\section{Three-electron integrals generated by the strong-orthogonality projector}

\subsection{Premises and notation}

Hartree atomic units are used, and orbitals are spatial functions in $L^2(\mathbb{R}^3)$. The derivation rests on three premises.

\begin{enumerate}
\item The orbital basis is a finite orthonormal set. It is divided into the doubly occupied orbitals of a closed-shell reference, labelled $m,m'$, and the virtual orbitals, labelled $a,b$. The labels $i,j,k,l$ may denote orbitals of either kind.
\item Each of these orbitals is bounded and decays at least exponentially with the distance from the origin.
\item The correlation factor $f_{12}=f(r_{12})$ is a real continuous function of $r_{12}=|\mathbf r_1-\mathbf r_2|$, and $|f(r)|\le K(1+r)^d$ for some constants $K$ and $d\ge0$. The Coulomb repulsion is $g_{12}=1/r_{12}$. Both act by multiplication.
\end{enumerate}

In a bra or a ket, the first, second and third labels belong to electrons 1, 2 and 3. The products are not antisymmetrised, so that
\begin{equation}
\langle ij|f_{12}|kl\rangle=\iint \varphi_i^*(\mathbf r_1)\varphi_j^*(\mathbf r_2)\,f_{12}\,\varphi_k(\mathbf r_1)\varphi_l(\mathbf r_2)\,d\mathbf r_1\,d\mathbf r_2 .
\end{equation}
The one-electron projectors onto the occupied space, the virtual space and the whole orbital basis are
\begin{equation}
O=\sum_m|m\rangle\langle m|,\qquad V=\sum_a|a\rangle\langle a|,\qquad P=O+V .
\end{equation}
A subscript names the electron on which a projector acts. For a two-electron function $\Psi$,
\begin{equation}
(O_1\Psi)(\mathbf r_1,\mathbf r_2)=\sum_m\varphi_m(\mathbf r_1)\int\varphi_m^*(\mathbf r_3)\,\Psi(\mathbf r_3,\mathbf r_2)\,d\mathbf r_3 ,
\label{eq:kernel}
\end{equation}
where $\mathbf r_3$ is an integration variable. The strong-orthogonality projector is defined as
\begin{equation}
Q_{12}=(1-O_1)(1-O_2)(1-V_1V_2),
\label{eq:Qdef}
\end{equation}
and the quantity to be reduced is the Coulomb coupling of the explicitly correlated pair function $Q_{12}f_{12}|ij\rangle$ to the orbital product $|kl\rangle$,
\begin{equation}
\mathcal V_{ij,kl}=\langle ij|f_{12}\,Q_{12}\,g_{12}|kl\rangle .
\label{eq:Vdef}
\end{equation}
The function $f_{12}|ij\rangle$ is square integrable, because $1+r_{12}\le(1+r_1)(1+r_2)$ and the orbitals decay exponentially. So is $g_{12}|kl\rangle$, because $r_{12}^{-2}$ is integrable at $r_{12}=0$ in three dimensions. Projectors are bounded operators, so the matrix element of any product of them between these two functions is finite, and Eq.~\eqref{eq:Vdef} may be evaluated term by term.

\subsection{Expansion of the projector}

Orthonormality gives $O^2=O$, $V^2=V$ and $OV=VO=0$, and operators on different electrons commute. It follows that $(1-O_1)V_1=V_1$ and $(1-O_2)V_2=V_2$, and hence
\begin{equation}
(1-O_1)(1-O_2)V_1V_2=V_1V_2 .
\end{equation}
Multiplying out the remaining product in Eq.~\eqref{eq:Qdef} gives
\begin{equation}
Q_{12}=1-O_1-O_2+O_1O_2-V_1V_2 .
\label{eq:Qexp}
\end{equation}
The three factors in Eq.~\eqref{eq:Qdef} are commuting orthogonal projectors, so $Q_{12}$ is itself an orthogonal projector. Each of $O_1$, $O_2$ and $V_1V_2$ annihilates one of the factors:
\begin{equation}
O_1Q_{12}=O_2Q_{12}=V_1V_2Q_{12}=0 .
\end{equation}
The first two relations express strong orthogonality: the overlap of the pair function with any occupied orbital, taken over the coordinates of either electron, vanishes. The third makes the pair function orthogonal to all products $|ab\rangle$ of virtual orbitals.

\subsection{The unit and double-projector terms}

In the unit term of Eq.~\eqref{eq:Qexp} nothing stands between $f_{12}$ and $g_{12}$. Both multiply by a function of the same distance, so they merge into a single two-electron operator:
\begin{equation}
\langle ij|f_{12}\,g_{12}|kl\rangle=\Big\langle ij\Big|\frac{f(r_{12})}{r_{12}}\Big|kl\Big\rangle .
\label{eq:unit}
\end{equation}
For the linear factor $f_{12}=r_{12}$ this operator is the identity, and the integral equals $\delta_{ik}\delta_{jl}$.

A product of projectors on both electrons is a finite sum of dyads in the two-electron space,
\begin{equation}
O_1O_2=\sum_{mm'}|mm'\rangle\langle mm'|,\qquad V_1V_2=\sum_{ab}|ab\rangle\langle ab| .
\end{equation}
Each dyad separates the integration that contains $f_{12}$ from the one that contains $g_{12}$. Therefore
\begin{equation}
\begin{aligned}
\langle ij|f_{12}O_1O_2\,g_{12}|kl\rangle&=\sum_{mm'}\langle ij|f_{12}|mm'\rangle\langle mm'|g_{12}|kl\rangle ,\\
\langle ij|f_{12}V_1V_2\,g_{12}|kl\rangle&=\sum_{ab}\langle ij|f_{12}|ab\rangle\langle ab|g_{12}|kl\rangle .
\end{aligned}
\label{eq:double}
\end{equation}
These are finite sums of products of two-electron integrals over the orbital basis.

\subsection{The single-projector terms}

Write $T_{ij,kl}=\langle ij|f_{12}O_1g_{12}|kl\rangle$, and define the potentials of an orbital product,
\begin{equation}
\begin{aligned}
F_{im}(\mathbf r_2)&=\int\varphi_i^*(\mathbf r_1)\,f_{12}\,\varphi_m(\mathbf r_1)\,d\mathbf r_1 ,\\
G_{mk}(\mathbf r_2)&=\int\varphi_m^*(\mathbf r_3)\,g_{23}\,\varphi_k(\mathbf r_3)\,d\mathbf r_3 .
\end{aligned}
\label{eq:pot}
\end{equation}
Apply Eq.~\eqref{eq:kernel} to $\Psi=g_{12}\,\varphi_k(\mathbf r_1)\varphi_l(\mathbf r_2)$. The first argument of $\Psi$ is replaced by $\mathbf r_3$, which turns $g_{12}$ into $g_{23}$ and $\varphi_k(\mathbf r_1)$ into $\varphi_k(\mathbf r_3)$. The factor $\varphi_l(\mathbf r_2)$ is untouched, so
\begin{equation}
(O_1\Psi)(\mathbf r_1,\mathbf r_2)=\sum_m\varphi_m(\mathbf r_1)\,G_{mk}(\mathbf r_2)\,\varphi_l(\mathbf r_2).
\end{equation}
Multiplication by $\varphi_i^*(\mathbf r_1)\varphi_j^*(\mathbf r_2)f_{12}$ and integration over $\mathbf r_1$ produce $F_{im}$. The remaining integration gives
\begin{equation}
T_{ij,kl}=\sum_m\int\varphi_j^*(\mathbf r_2)\,F_{im}(\mathbf r_2)\,G_{mk}(\mathbf r_2)\,\varphi_l(\mathbf r_2)\,d\mathbf r_2 .
\label{eq:FG}
\end{equation}

By premises 2 and 3, $G_{mk}$ is bounded and $|F_{im}|$ is at most a constant times $(1+r_2)^d$. The same bounds hold when the integrands in Eq.~\eqref{eq:pot} are replaced by their absolute values. The iterated integral in Eq.~\eqref{eq:FG} thus converges absolutely, and by Fubini's theorem it equals a single integral over three positions:
\begin{equation}
\begin{split}
T_{ij,kl}=\sum_m\iiint&\varphi_i^*(\mathbf r_1)\varphi_j^*(\mathbf r_2)\varphi_m^*(\mathbf r_3)\,f_{12}\,g_{23}\\
&\times\varphi_m(\mathbf r_1)\varphi_l(\mathbf r_2)\varphi_k(\mathbf r_3)\,d\mathbf r_1\,d\mathbf r_2\,d\mathbf r_3 .
\end{split}
\end{equation}
In the order of the electrons, the conjugated orbitals are $i,j,m$ and the unconjugated ones are $m,l,k$. Hence
\begin{equation}
\langle ij|f_{12}O_1g_{12}|kl\rangle=\sum_m\langle ijm|f_{12}\,g_{23}|mlk\rangle .
\label{eq:three1}
\end{equation}
The third electron is the integration variable of the projector. For the term with $O_2$, interchange the names of $\mathbf r_1$ and $\mathbf r_2$. This leaves $f_{12}$ and $g_{12}$ unchanged, turns $O_2$ into $O_1$, and exchanges $i$ with $j$ and $k$ with $l$:
\begin{equation}
\langle ij|f_{12}O_2\,g_{12}|kl\rangle=T_{ji,lk}=\sum_m\langle jim|f_{12}\,g_{23}|mkl\rangle .
\label{eq:three2}
\end{equation}
Collecting Eqs.~\eqref{eq:unit}, \eqref{eq:double}, \eqref{eq:three1} and \eqref{eq:three2} with the signs of Eq.~\eqref{eq:Qexp} gives the result, valid under premises 1 to 3:
\begin{equation}
\begin{split}
\mathcal V_{ij,kl}={}&\langle ij|f_{12}g_{12}|kl\rangle\\
&-\sum_m\Big[\langle ijm|f_{12}g_{23}|mlk\rangle+\langle jim|f_{12}g_{23}|mkl\rangle\Big]\\
&+\sum_{mm'}\langle ij|f_{12}|mm'\rangle\langle mm'|g_{12}|kl\rangle\\
&-\sum_{ab}\langle ij|f_{12}|ab\rangle\langle ab|g_{12}|kl\rangle .
\end{split}
\label{eq:result}
\end{equation}

The unit term was reduced because the identity acts by multiplication, and the double-projector terms because $O_1O_2$ and $V_1V_2$ have finite rank. The operator $O_1$ has neither property. It is an integral operator in the coordinates of electron 1, and it leaves every product $\varphi_m(\mathbf r_1)\psi(\mathbf r_2)$ unchanged, whatever the function $\psi$. Its rank in the two-electron space is therefore infinite, and no finite sum of dyads equals it. The same holds for $O_2$. In this sense the two single-projector terms, and no others in Eq.~\eqref{eq:result}, are irreducible.

\subsection{Resolution of the identity}

At fixed $i,j,k,l$, define the one-electron functions $\alpha_m=F_{im}^*\varphi_j$ and $\beta_m=G_{mk}\varphi_l$. They are square integrable by the bounds on the potentials, and Eq.~\eqref{eq:FG} reads $T_{ij,kl}=\sum_m\langle\alpha_m|\beta_m\rangle$. Extend the orbital basis to a complete orthonormal set $\{\varphi_\kappa\}$. Equation~\eqref{eq:pot} gives $\langle\alpha_m|\kappa\rangle=\langle ij|f_{12}|m\kappa\rangle$ and $\langle\kappa|\beta_m\rangle=\langle m\kappa|g_{12}|kl\rangle$, so Parseval's identity yields
\begin{equation}
T_{ij,kl}=\sum_m\sum_\kappa\langle ij|f_{12}|m\kappa\rangle\langle m\kappa|g_{12}|kl\rangle .
\label{eq:RI}
\end{equation}
Unlike the sums in Eq.~\eqref{eq:double}, the sum over $\kappa$ runs over an infinite set.

Restrict $\kappa$ to a finite subset with projector $X=P+C$, where $C$ projects onto complementary functions orthogonal to the orbital basis, and call the truncated sum $T^X_{ij,kl}$. Its error is $\sum_m\langle\alpha_m|1-X|\beta_m\rangle$. Since $1-X$ is an orthogonal projector, it may be applied to both functions, and the Cauchy--Schwarz inequality gives
\begin{equation}
\big|T_{ij,kl}-T^X_{ij,kl}\big|\le\sum_m\|(1-X)\alpha_m\|\,\|(1-X)\beta_m\| .
\end{equation}
The bound contains products of two residual norms, each of which tends to zero as the subset is enlarged to the complete set.

The truncation amounts to replacing $O_1$ by $O_1X_2$ and $O_2$ by $X_1O_2$ in the single-projector terms of Eq.~\eqref{eq:Qexp}. With $X=O+V+C$ and $P_1P_2=O_1O_2+O_1V_2+V_1O_2+V_1V_2$, the projector is replaced by
\begin{equation}
\begin{split}
Q^X_{12}&=1-O_1X_2-X_1O_2+O_1O_2-V_1V_2\\
&=1-P_1P_2-O_1C_2-C_1O_2 .
\end{split}
\label{eq:QX}
\end{equation}
Every term after the identity now has finite rank, so two-electron integrals suffice to evaluate the approximation. The choice $C=0$ gives $Q^X_{12}=1-P_1P_2$, which defines the standard approximation in the orbital basis.

\subsection{Illustration: the $1s^2$ pair of Li$^+$ with linear $r_{12}$}

Take $f_{12}=r_{12}$ and the nuclear charge $Z=3$. With $x=\zeta r$ and the associated Laguerre polynomials $L_n^{(2)}$, define
\begin{equation}
\varphi_n(\mathbf r)=c_n\sqrt{\frac{\zeta^3}{\pi}}\;L_n^{(2)}(2x)\,e^{-x},\qquad c_n^2=\frac{2}{(n+1)(n+2)},
\end{equation}
for $n=0,1,2,\dots$ By the orthogonality and completeness of the Laguerre polynomials, these functions form a complete orthonormal set among the spherically symmetric functions. The assumed model of the ion has $\varphi_0$ as its occupied $1s$ orbital and $\varphi_1$ as its single virtual orbital, and the numbers below belong to this model. The pair is $|00\rangle$, and we abbreviate $\mathcal V=\mathcal V_{00,00}$ and $T=T_{00,00}$. The two single-projector terms are equal, and the unit term is 1.

\paragraph{Potentials.}
The radial weight of $\varphi_0^2$ is $w(x)\,dx$, with $w(x)=4x^2e^{-2x}$. For two points at radii $x$ and $y$, with $\mu$ the cosine of the angle between them, the angular average of a power $\nu=\pm1$ of their distance is
\begin{equation}
\frac12\int_{-1}^{1}(x^2+y^2-2xy\mu)^{\nu/2}\,d\mu=\frac{(x+y)^{\nu+2}-|x-y|^{\nu+2}}{2(\nu+2)\,xy}.
\end{equation}
For $y<x$ this equals $1/x$ when $\nu=-1$ and $x+y^2/(3x)$ when $\nu=1$; for $y>x$ the two radii change places. Writing $G_{00}=\zeta\,G(x)$ and $F_{00}=F(x)/\zeta$, and integrating by parts, we obtain
\begin{equation}
\begin{aligned}
G(x)&=\frac1x\int_0^x w(y)\,dy+\int_x^\infty\frac{w(y)}{y}\,dy=\frac{1-(1+x)e^{-2x}}{x},\\
F(x)&=\int_0^x w(y)\Big(x+\frac{y^2}{3x}\Big)dy+\int_x^\infty w(y)\Big(y+\frac{x^2}{3y}\Big)dy\\
&=\frac{x^2+1-(1+x/2)e^{-2x}}{x}.
\end{aligned}
\label{eq:FGexplicit}
\end{equation}
All remaining integrals follow from $\int_0^\infty x^ke^{-\sigma x}dx=k!/\sigma^{k+1}$.

\paragraph{Double projectors.}
The two integrals of the occupied term are
\begin{equation}
\begin{aligned}
\langle00|r_{12}|00\rangle&=\frac1\zeta\int_0^\infty wF\,dx=\frac4\zeta\Big(\frac38+\frac14-\frac1{16}-\frac1{64}\Big)=\frac{35}{16\zeta},\\
\langle00|g_{12}|00\rangle&=\zeta\int_0^\infty wG\,dx=4\zeta\Big(\frac14-\frac1{16}-\frac1{32}\Big)=\frac{5\zeta}{8}.
\end{aligned}
\end{equation}
Each electron has kinetic energy $\zeta^2/2$ and nuclear attraction energy $-Z\zeta$. The reference energy is thus $\zeta^2-2Z\zeta+5\zeta/8$, which is least at $\zeta=Z-5/16=2.6875$~bohr$^{-1}$. At this exponent the two integrals are $0.81395$~bohr and $1.6797$~hartree.

For the virtual term, $L_1^{(2)}(2x)=3-2x$ gives $\varphi_0\varphi_1=(3-2x)\varphi_0^2/\sqrt3=(\zeta/\sqrt3)\,\partial\varphi_0^2/\partial\zeta$. The potentials are linear in the orbital product, so the same derivative, taken at fixed $r$, generates them from $G_{00}$ and $F_{00}$:
\begin{equation}
\begin{aligned}
G_{01}&=\frac{\zeta}{\sqrt3}\,(G+xG')=\frac{\zeta}{\sqrt3}\,(1+2x)e^{-2x},\\
F_{01}&=\frac{xF'-F}{\sqrt3\,\zeta}=\frac{(2+5x/2+x^2)e^{-2x}-2}{\sqrt3\,\zeta\,x}.
\end{aligned}
\end{equation}
Integration against $\varphi_0\varphi_1$ then gives
\begin{equation}
\begin{aligned}
\langle11|g_{12}|00\rangle&=\frac{4\zeta}{3}\int_0^\infty x^2(3-2x)(1+2x)e^{-4x}dx=\frac{\zeta}{8},\\
\langle00|r_{12}|11\rangle&=\frac{4}{3\zeta}\int_0^\infty x(3-2x)\Big[\Big(2+\frac{5x}{2}+x^2\Big)e^{-4x}-2e^{-2x}\Big]dx\\
&=\frac{4}{3\zeta}\Big(\frac{25}{64}-\frac12\Big)=-\frac{7}{48\zeta}.
\end{aligned}
\end{equation}

\paragraph{Three-electron integral.}
By Eq.~\eqref{eq:FG}, $T=\langle000|r_{12}\,g_{23}|000\rangle=\int_0^\infty wFG\,dx$. Inserting Eq.~\eqref{eq:FGexplicit} and ordering the terms by their exponentials, we find
\begin{equation}
\begin{split}
T=4\int_0^\infty\Big[&(1+x^2)e^{-2x}-\Big(2+\frac{3x}{2}+x^2+x^3\Big)e^{-4x}\\
&+\Big(1+\frac{3x}{2}+\frac{x^2}{2}\Big)e^{-6x}\Big]dx
=3-\frac{83}{32}+\frac{23}{27}.
\end{split}
\end{equation}
Numerically $T=1.2581019$, and Eq.~\eqref{eq:result} becomes
\begin{equation}
\mathcal V=1-2T+\frac{35}{16}\cdot\frac58+\frac7{48}\cdot\frac18=-0.1307870.
\label{eq:Vvalue}
\end{equation}
The occupied and virtual double projectors contribute $1.3671875$ and $0.0182292$, respectively. All these values are in hartree~bohr. They are independent of $\zeta$, because $r_{12}$ scales as $1/\zeta$ and $g_{12}$ as $\zeta$.

\paragraph{Expansion in two-electron integrals.}
The functions $\alpha_0=F_{00}\varphi_0$ and $\beta_0=G_{00}\varphi_0$ are spherically symmetric, so the $\varphi_n$ suffice in Eq.~\eqref{eq:RI}. The required integrals are $\langle00|r_{12}|0n\rangle=c_nA_n/\zeta$ and $\langle0n|g_{12}|00\rangle=\zeta c_nB_n$, where
\begin{equation}
A_n=\int_0^\infty wF\,L_n^{(2)}(2x)\,dx,\qquad B_n=\int_0^\infty wG\,L_n^{(2)}(2x)\,dx .
\end{equation}
They follow from the generating function $\sum_nL_n^{(2)}(2x)\,t^n=(1-t)^{-3}e^{-2xt/(1-t)}$. For small $|t|$ the integrands are analytic in $t$ and decay exponentially in $x$, uniformly in $t$, so Taylor coefficients may be taken under the integral. With $\sigma=2/(1-t)$ and $u=2-t$, so that $\sigma+2=\sigma u$,
\begin{equation}
\begin{aligned}
\sum_nA_nt^n&=\frac{4}{(1-t)^3}\Big[\frac6{\sigma^4}+\frac1{\sigma^2}-\frac1{(\sigma+2)^2}-\frac1{(\sigma+2)^3}\Big]\\
&=\frac32(1-t)+\frac1u+\frac1{u^2}-\frac1{2u^3},\\
\sum_nB_nt^n&=\frac{4}{(1-t)^3}\Big[\frac1{\sigma^2}-\frac1{(\sigma+2)^2}-\frac2{(\sigma+2)^3}\Big]\\
&=\frac1u+\frac1{u^2}-\frac1{u^3}.
\end{aligned}
\end{equation}
The coefficient of $t^n$ in $u^{-k}$ is $\binom{n+k-1}{k-1}2^{-n-k}$, whence
\begin{equation}
A_n=\frac32(\delta_{n0}-\delta_{n1})+\frac{22+5n-n^2}{2^{n+5}},\qquad B_n=\frac{10+n-n^2}{2^{n+4}} .
\end{equation}
Let $X$ project onto the first $N\ge2$ functions, of which $N-2$ are complementary. The approximations to $T$ and $\mathcal V$ that correspond to Eq.~\eqref{eq:QX} are then given by
\begin{equation}
T_N=\sum_{n=0}^{N-1}\frac{2A_nB_n}{(n+1)(n+2)},\qquad \mathcal V_N-\mathcal V=2(T-T_N),
\label{eq:TN}
\end{equation}
and take the following values, in hartree~bohr.

\begin{center}
\begin{tabular}{cccr}
\hline
$N$ & $T_N$ & $\mathcal V_N$ & $\mathcal V_N-\mathcal V$\\
\hline
2 & $1.2532552$ & $-0.1210938$ & $0.0096933$\\
3 & $1.2578125$ & $-0.1302083$ & $0.0005787$\\
4 & $1.2581543$ & $-0.1308919$ & $-0.0001049$\\
5 & $1.2581278$ & $-0.1308390$ & $-0.0000520$\\
6 & $1.2581079$ & $-0.1307991$ & $-0.0000120$\\
7 & $1.2581024$ & $-0.1307882$ & $-0.0000011$\\
8 & $1.2581016$ & $-0.1307865$ & $0.0000006$\\
\hline
\end{tabular}
\end{center}

None of the tabulated errors is zero. The quadratics in $A_n$ and $B_n$ are both negative at $n=8$ and decrease from there on, so every term with $n\ge8$ is positive and $T_N<T$ for all $N\ge8$. No finite number of these functions therefore reproduces the three-electron integral.

The figure compares the error $|\mathcal V_N-\mathcal V|$ with its Cauchy--Schwarz bound $2\|(1-X)\alpha_0\|\,\|(1-X)\beta_0\|=2\big(\sum_{n\ge N}c_n^2A_n^2\big)^{1/2}\big(\sum_{n\ge N}c_n^2B_n^2\big)^{1/2}$, which is continued smoothly between integer $N$; neither depends on $\zeta$. The error changes sign twice, being negative for $N=4$ to $7$. Its magnitude stays close below the bound and falls by more than five orders of magnitude between $N=2$ and $N=12$.

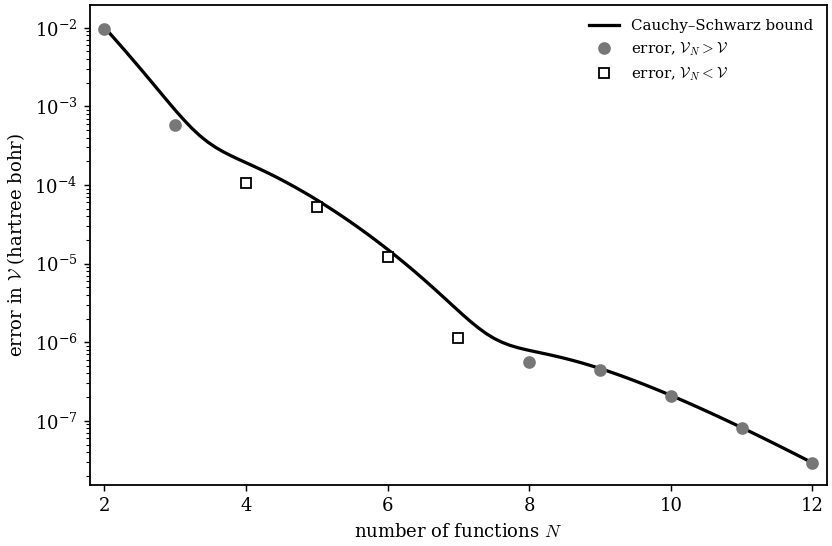

By Eq.~\eqref{eq:TN}, the relative error of $\mathcal V_N$ is that of $T_N$ multiplied by $2T/|\mathcal V|=19.2$, a factor set by the cancellation among the terms of Eq.~\eqref{eq:Vvalue}. In the standard approximation, $N=2$, the three-electron integral is too small by $0.385$\% and the magnitude of $\mathcal V$ by $7.41$\%. One complementary function, $N=3$, lowers the error in $\mathcal V$ to $0.442$\%.